# Double counting of dispersion and the $s_6$ factor of a double hybrid

**Problem.** A double-hybrid functional is supplemented by an atom-pairwise dispersion term with prefactor $s_6$. Find the $s_6$ for which the orientation-averaged $R^{-6}$ interaction of two closed-shell molecules equals that of second-order perturbation theory with the interacting states of the molecules. Evaluate it for a model N$_2$ dimer with opposite-spin-only scaling.

## 1. Conventions and premises

Hartree atomic units are used. Orbitals are real and spin-restricted; $i,j$ label occupied and $a,b$ virtual spatial orbitals. The gaps are $\Delta_{ia}=\varepsilon_a-\varepsilon_i$, and

$$(ia|jb)=\iint\frac{\phi_i(\mathbf r)\phi_a(\mathbf r)\,\phi_j(\mathbf r')\phi_b(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

The vector from the centre of fragment A to that of fragment B is $R\,\mathbf n$, with $|\mathbf n|=1$. Angle brackets denote the uniform average over the independent orientations of A and B. An attractive tail $-C_6/R^6$ has $C_6>0$.

**P1 (fragments).** A and B are rigid, neutral and centrosymmetric, with nondegenerate closed-shell ground states that respond smoothly to a weak field. Every virtual level lies above every occupied level. The interaction is the unretarded Coulomb interaction.

**P2 (no overlap).** The one-electron functions of each fragment, occupied and virtual, vanish outside a sphere about its centre, and the two spheres are disjoint.

**P3 (functional).** The exchange-correlation energy is

$$E_{xc}=(1-a_x)E_x^{\rm sl}+a_xE_x^{\rm F}+b_cE_c^{\rm sl}+c_{\rm OS}E_{\rm OS}+c_{\rm SS}E_{\rm SS}.\tag{1}$$

Here "sl" marks semilocal functionals, whose energy density vanishes where the density does, and $E_x^{\rm F}$ is Fock exchange. The orbitals and their energies are obtained self-consistently with the first three terms. $E_{\rm OS}$ and $E_{\rm SS}$ are the opposite-spin and same-spin parts of the second-order (PT2) double-excitation energy, evaluated with these orbitals.

**P4 (pairwise term).** To the total energy is added

$$E_{\rm pw}=-s_6\sum_{k<l}g_{kl}(R_{kl})\,\frac{C_6^{kl}}{R_{kl}^6},\tag{2}$$

where $k,l$ label atoms and the damping functions $g_{kl}$ tend to 1 at large distance. The coefficients do not depend on $R$. They satisfy $\sum_{k\in A,\,l\in B}C_6^{kl}=C_6$, where $C_6$ is the reference coefficient derived in Step 6.

## 2. Derivation

### Step 1. The self-consistent part has no averaged $R^{-6}$ term

By P2 the product of a function on A and a function on B is zero everywhere. For a density matrix that is a sum of fragment parts, the one-electron operator, including its Fock exchange, therefore has no elements between A and B. Each orbital can be taken to lie on one fragment.

The semilocal integrals split into one integral over each sphere. The Fock exchange $-\sum_{ij}(ij|ji)$ splits as well, because $\phi_i\phi_j=0$ when $i$ and $j$ lie on different fragments. In the self-consistent energy the fragments are thus coupled through their electrostatic potentials alone.

Averaged over its orientations, the unperturbed fragment B is a neutral spherical charge distribution. By Gauss's law its potential vanishes outside its sphere. Every energy term linear in this potential therefore averages to zero, including the quadrupole-quadrupole term of order $R^{-5}$. The same holds with A and B interchanged.

A centrosymmetric fragment has no dipole, so its field at the other fragment is $O(R^{-4})$. The remaining terms are either quadratic in such a field, $O(R^{-8})$, or contain the field of an induced moment, $O(R^{-4})\,O(R^{-3})$. Hence the averaged self-consistent interaction energy is $o(R^{-6})$.

### Step 2. Spin components of the PT2 energy

With capital letters for spin orbitals, and $P,Q$ virtual, the PT2 energy is

$$E_{\rm PT2}=-\frac14\sum_{IJPQ}\frac{\big[(IP|JQ)-(IQ|JP)\big]^2}{\varepsilon_P+\varepsilon_Q-\varepsilon_I-\varepsilon_J}.$$

An integral $(IP|JQ)$ vanishes unless $I$ and $P$ have the same spin and $J$ and $Q$ have the same spin.

If $I$ and $J$ have opposite spins, one of the two integrals survives. There are two spin assignments for $I,J$ and, for each, two for $P,Q$. The four sums are equal after relabelling and cancel the factor $1/4$:

$$E_{\rm OS}=-\sum_{ijab}\frac{(ia|jb)^2}{\Delta_{ia}+\Delta_{jb}}.\tag{3}$$

If all four spins are equal, both integrals survive, and there are two spin directions. The denominator is symmetric under $a\leftrightarrow b$, so the two squares in the expanded bracket give equal sums:

$$E_{\rm SS}=-\frac12\sum_{ijab}\frac{\big[(ia|jb)-(ib|ja)\big]^2}{\Delta_{ia}+\Delta_{jb}}=-\sum_{ijab}\frac{(ia|jb)\big[(ia|jb)-(ib|ja)\big]}{\Delta_{ia}+\Delta_{jb}}.\tag{4}$$

### Step 3. The two components are equal between the fragments

Each term of (3), and of the last form of (4), contains the factor $(ia|jb)$. By P2 this factor vanishes unless $i$ and $a$ share a fragment and $j$ and $b$ share a fragment. Two kinds of term remain.

In the first kind all four orbitals lie on one fragment. These terms form the correlation energy of that fragment in the electrostatic potential of the other. By the argument of Step 1, their averaged change with $R$ is $o(R^{-6})$.

In the second kind the pair $ia$ lies on one fragment and the pair $jb$ on the other. Then $\phi_i\phi_b=0$, so the exchange integral $(ib|ja)$ vanishes and (4) takes the same form as (3). The two ways of assigning the pairs to A and B give a factor 2:

$$E_{\rm OS}^{AB}=E_{\rm SS}^{AB}=-2\sum_{ia\in A}\sum_{jb\in B}\frac{(ia|jb)^2}{\Delta_{ia}+\Delta_{jb}}\equiv\frac12E_{\rm PT2}^{AB}.\tag{5}$$

The interfragment PT2 part of (1) is therefore

$$c_{\rm OS}E_{\rm OS}^{AB}+c_{\rm SS}E_{\rm SS}^{AB}=a_c\,E_{\rm PT2}^{AB},\qquad a_c\equiv\frac{c_{\rm OS}+c_{\rm SS}}{2}.\tag{6}$$

### Step 4. Dipole expansion

Measure $\mathbf r$ from the centre of A and $\mathbf r'$ from the centre of B, and expand $1/|R\mathbf n+\mathbf r'-\mathbf r|$ in powers of $1/R$. Orthogonality gives $\int\phi_i\phi_a\,d^3r=0$, so all terms independent of $\mathbf r$ or of $\mathbf r'$ drop out of $(ia|jb)$. The first surviving term is $[\mathbf r\cdot\mathbf r'-3(\mathbf r\cdot\mathbf n)(\mathbf r'\cdot\mathbf n)]/R^3$. Thus

$$(ia|jb)=\frac{\mathbf d_{ia}^{\mathsf T}\,\mathsf T\,\mathbf d_{jb}}{R^3}+O(R^{-4}),\qquad \mathsf T=\mathbb 1-3\,\mathbf n\mathbf n^{\mathsf T},$$

with the transition dipoles $\mathbf d_{ia}=\int\phi_i\,\mathbf r\,\phi_a\,d^3r$.

A constant potential leaves the orbitals and gaps within a fragment unchanged, and the field of the partner changes them by $O(R^{-4})$. The quantities of the isolated fragments may therefore be used in the leading term:

$$E_{\rm PT2}^{AB}=-\frac{4}{R^6}\sum_{ia\in A}\sum_{jb\in B}\frac{\big(\mathbf d_{ia}^{\mathsf T}\mathsf T\,\mathbf d_{jb}\big)^2}{\Delta_{ia}+\Delta_{jb}}+o(R^{-6}).\tag{7}$$

### Step 5. The Casimir-Polder form

The denominator in (7) is factorised by an integral. For positive $x\ne y$, partial fractions give

$$\int_0^\infty\frac{xy\,d\omega}{(x^2+\omega^2)(y^2+\omega^2)}=\frac{xy}{y^2-x^2}\,\frac{\pi}{2}\left(\frac1x-\frac1y\right)=\frac{\pi}{2}\,\frac{1}{x+y}.\tag{8}$$

The case $x=y$ follows by continuity.

A system with excitation energies $\Omega_m$ and real transition dipoles $\boldsymbol\mu_m$ has, at imaginary frequency, the polarisability tensor

$$\boldsymbol\alpha(i\omega)=2\sum_m\frac{\Omega_m\,\boldsymbol\mu_m\boldsymbol\mu_m^{\mathsf T}}{\Omega_m^2+\omega^2}.\tag{9}$$

The *uncoupled* polarisability is (9) for independent electrons in the fixed one-electron operator, with no response of the Hartree and exchange-correlation potentials. The dipole operator then connects the ground determinant to the single excitations $i\to a$, of energy $\Delta_{ia}$. Each occurs once for either spin, so

$$\boldsymbol\alpha^{\rm u}(i\omega)=4\sum_{ia}\frac{\Delta_{ia}\,\mathbf d_{ia}\mathbf d_{ia}^{\mathsf T}}{\Delta_{ia}^2+\omega^2}.\tag{10}$$

Since $\mathsf T$ is symmetric, $(\mathbf d^{\mathsf T}\mathsf T\,\mathbf d')^2={\rm tr}\,[\mathbf d\mathbf d^{\mathsf T}\,\mathsf T\,\mathbf d'\mathbf d'^{\mathsf T}\,\mathsf T]$. Insert this and (8), with $x=\Delta_{ia}$ and $y=\Delta_{jb}$, into (7). The sums over $ia$ and $jb$ separate, and each gives $\boldsymbol\alpha^{\rm u}/4$. The prefactor becomes $4\cdot\frac{2}{\pi}\cdot\frac14\cdot\frac14=\frac1{2\pi}$:

$$E_{\rm PT2}^{AB}=-\frac{1}{2\pi R^6}\int_0^\infty{\rm tr}\big[\boldsymbol\alpha_A^{\rm u}\,\mathsf T\,\boldsymbol\alpha_B^{\rm u}\,\mathsf T\big]\,d\omega+o(R^{-6}).\tag{11}$$

The integrand is linear in each tensor, and the orientations are independent. Each tensor may therefore be replaced by its rotational average $\bar\alpha\,\mathbb 1$, where $\bar\alpha=\frac13{\rm tr}\,\boldsymbol\alpha$. The eigenvalues of $\mathsf T$ are $1,1,-2$, so ${\rm tr}\,\mathsf T^2=6$, and

$$\langle E_{\rm PT2}^{AB}\rangle=-\frac{C_6^{\rm u}}{R^6}+o(R^{-6}),\qquad C_6^{\rm u}=\frac3\pi\int_0^\infty\bar\alpha_A^{\rm u}(i\omega)\,\bar\alpha_B^{\rm u}(i\omega)\,d\omega .\tag{12}$$

### Step 6. The reference coefficient

Now take the interacting many-electron states of each fragment as unperturbed states, and the Coulomb coupling between the fragments as the perturbation. The first-order energy averages to zero, as in Step 1. Second-order terms with one fragment excited are quadratic in the field of the other and are $O(R^{-8})$. The terms with both fragments excited give, at leading order,

$$E_{\rm ref}=-\frac1{R^6}\sum_{m\in A}\sum_{m'\in B}\frac{\big(\boldsymbol\mu_m^{\mathsf T}\mathsf T\,\boldsymbol\mu_{m'}\big)^2}{\Omega_m+\Omega_{m'}} .$$

Apply (8) and (9). Each sum gives $\boldsymbol\alpha/2$, and the prefactor is $\frac2\pi\cdot\frac12\cdot\frac12=\frac1{2\pi}$. The result is (11) with the interacting, or *coupled*, polarisabilities in place of the uncoupled ones. Its average is $-C_6/R^6$, with

$$C_6=\frac3\pi\int_0^\infty\bar\alpha_A(i\omega)\,\bar\alpha_B(i\omega)\,d\omega .\tag{13}$$

### Step 7. Matching the tails

In (2), pairs within one rigid fragment cancel from the interaction energy. For pairs between the fragments, $R_{kl}/R\to1$ and $g_{kl}\to1$. By P4 their sum is $-s_6C_6/R^6+o(R^{-6})$. Adding this to (6), averaged with (12), gives

$$C_6^{\rm tail}\equiv-\lim_{R\to\infty}R^6\langle E_{\rm int}\rangle=a_cC_6^{\rm u}+s_6C_6 .\tag{14}$$

The requirement $C_6^{\rm tail}=C_6$ yields

$$\boxed{\,s_6=1-a_c\,\frac{C_6^{\rm u}}{C_6},\qquad a_c=\frac{c_{\rm OS}+c_{\rm SS}}{2}\,}\tag{15}$$

This result holds under P1 to P4, for the orientation-averaged interaction in the limit $R\to\infty$.

## 3. Consequences

1. **Semilocal and hybrid functionals.** For $c_{\rm OS}=c_{\rm SS}=0$, (15) gives $s_6=1$, whatever the fraction $a_x$ of Fock exchange.
2. **Double counting.** With $a_c>0$ and $s_6=1$, the part $a_cC_6^{\rm u}$ is counted twice, once by PT2 and once within the pairwise term. By (14) the tail is too attractive by the fraction $a_cC_6^{\rm u}/C_6$.
3. **The choice $s_6=1-a_c$.** It leaves the relative error $a_c(C_6^{\rm u}/C_6-1)$. For $a_c\ne0$ this vanishes if and only if $C_6^{\rm u}=C_6$.
4. **Transferability.** For $a_c\neq0$, one value of $s_6$ satisfies (15) for two different dimers if and only if they have the same ratio $C_6^{\rm u}/C_6$.
5. **Opposite-spin-only scaling.** For $c_{\rm SS}=0$, (6) gives $a_c=c_{\rm OS}/2$. Recovering the unscaled PT2 tail would require $c_{\rm OS}=2$.

## 4. Numerical illustration: a model N$_2$ dimer

Each molecule is represented by a centrosymmetric, uniaxial model with three dipole transitions, one along the bond ($\parallel$) and two degenerate ones perpendicular to it ($\perp$). All its parameters are assumed, and the results are those of the model.

The assumed orbital gaps are $\Delta_\parallel=$ 0.65 and $\Delta_\perp=$ 0.75 hartree. The assumed excitation energies of the interacting molecule are $\Omega_\parallel=$ 0.70 and $\Omega_\perp=$ 0.85 hartree. Along each axis $p$, both responses have the same assumed strength $f=4\Delta_pd_p^2=2\Omega_p\mu_p^2$, with $f=$ 7. The functional has $c_{\rm SS}=0$ and an assumed $c_{\rm OS}=$ 0.5, so $a_c=$ 0.25.

Equations (9) and (10) both reduce to

$$\bar\alpha(i\omega)=\frac f3\left[\frac1{x_\parallel^2+\omega^2}+\frac2{x_\perp^2+\omega^2}\right],$$

with $x=\Delta$ for the uncoupled and $x=\Omega$ for the coupled response. The static values are 13.8 and 11.2 atomic units, respectively.

Square this expression and integrate each term with (8). Equations (12) and (13) become

$$C(x_\parallel,x_\perp)=\frac{f^2}{6}\left[\frac1{2x_\parallel^3}+\frac4{x_\parallel x_\perp(x_\parallel+x_\perp)}+\frac2{x_\perp^3}\right].$$

In atomic units, $C_6^{\rm u}=C(\Delta_\parallel,\Delta_\perp)=$ 101.4 and $C_6=C(\Omega_\parallel,\Omega_\perp)=$ 73.9, with the ratio 1.37. By P4, each of the four equivalent intermolecular atom pairs carries $C_6^{kl}=C_6/4=$ 18.5.

The scaled opposite-spin term supplies $a_cC_6^{\rm u}=$ 25.4 atomic units, which is 34.3 % of $C_6$. The table compares choices of $s_6$ through (14). Its last column is the term $-C_6^{\rm tail}/R^6$ at $R=$ 8 Å.

| Choice | $s_6$ | $C_6^{\rm tail}$ (a.u.) | Error in the coefficient (%) | $R^{-6}$ term (meV) |
|---|---|---|---|---|
| No pairwise term | 0 | 25.4 | -65.7 | −0.0578 |
| Unscaled pairwise term | 1 | 99.3 | 34.3 | −0.226 |
| $1-c_{\rm OS}$ | 0.500 | 62.3 | -15.7 | −0.142 |
| $1-a_c$ | 0.750 | 80.8 | 9.3 | −0.184 |
| Equation (15) | 0.657 | 73.9 | 0 | −0.168 |

By (14) with $c_{\rm SS}=0$, the choice $1-c_{\rm OS}$ leaves the relative error $a_c(C_6^{\rm u}/C_6-2)$. Because $C_6<C_6^{\rm u}<2C_6$ in this model, the choice $1-a_c$ still gives too attractive a tail, while $1-c_{\rm OS}$ gives too weak a one. The model dimer recovers its reference tail with $s_6=$ **0.657**.

The choices $s_6=1$, $1-a_c$ and $1-c_{\rm OS}$ are compared with (15) in the figure, which shows the error $C_6^{\rm tail}/C_6-1$ against the ratio $C_6^{\rm u}/C_6$ for $c_{\rm OS}=$ 0.5 and $c_{\rm SS}=0$. The unscaled term gives too attractive a tail throughout, while $1-a_c$ is exact only at a ratio of 1 and $1-c_{\rm OS}$ only at a ratio of 2. The model dimer, at 1.37, lies between these two points, so the two rules miss its reference tail in opposite directions.

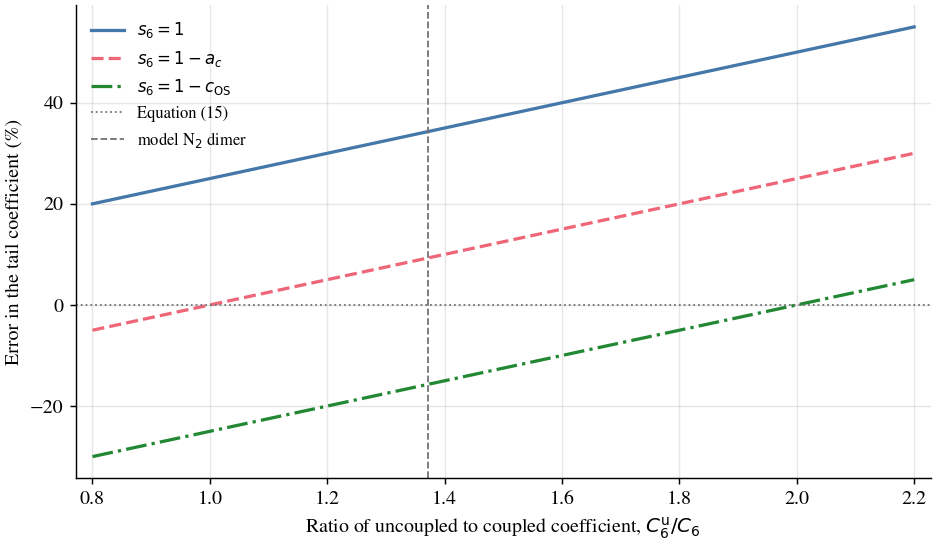

